# A magnetic ion compared with an isotropic one in resonant X-ray scattering

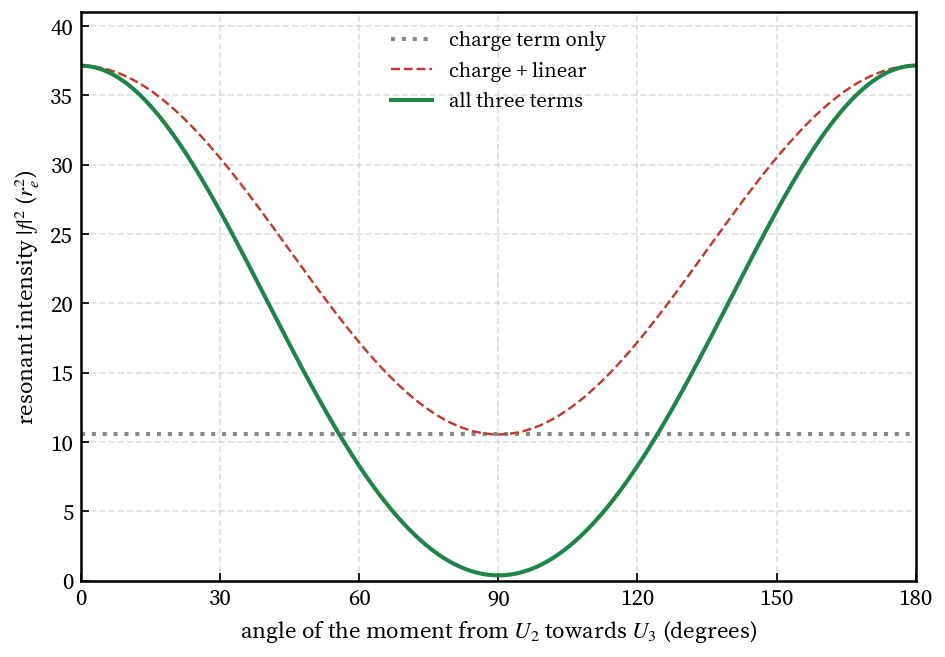

An isotropic ion driven at an electric-dipole resonance scatters with amplitude $a_0\cos2\theta$ when both polarizations lie in the scattering plane. Here the scattering angle is $2\theta=60^\circ$, and the ion is a model free ion with one $d$ hole. Without an exchange field, $|a_0|=5.33\,r_e$ ($r_e$ is the classical electron radius), so the intensity is $(5.33/2)^2\approx7.1\,r_e^2$. Now magnetize the ion and turn its moment from $U_2$, normal to the scattering plane, to $U_3$, along the momentum transfer.

**Dotted line: the charge term.** The $\cos2\theta$ factor carries over, and so does the indifference to moment direction. The height does not: compare the line with 7.1. Magnetization has shifted resonant strength towards fields perpendicular to the moment, raising $|a_0|$ itself.

**Dashed curve: add the linear term.** This term changes sign when the moment reverses, yet the two ends of the curve are equally high. Its amplitude is almost a quarter-cycle out of phase with the charge amplitude, so the intensities add. At $0^\circ$, the square root of the dashed height minus the dotted height gives a linear amplitude of about $5.1\,r_e$.

**Solid curve: add the quadratic term.** Go to $90^\circ$, where the linear term vanishes. The in-plane polarizations have components along $U_3$ and across it, and these contribute with opposite signs, weighted by $\cos^2\theta=0.75$ and $\sin^2\theta=0.25$. The isotropic ion responds equally to both:

$$0.75(5.33)-0.25(5.33)\approx2.67.$$

The magnetized ion responds with about 3.0 along its moment and 6.5 across it:

$$0.75(3.0)-0.25(6.5)\approx0.6.$$

Square this and find it on the solid curve. The subtraction is inherited from the isotropic ion; unequal responses make it nearly complete. Thomson scattering, omitted here, could matter most at this minimum, where so little resonant amplitude remains.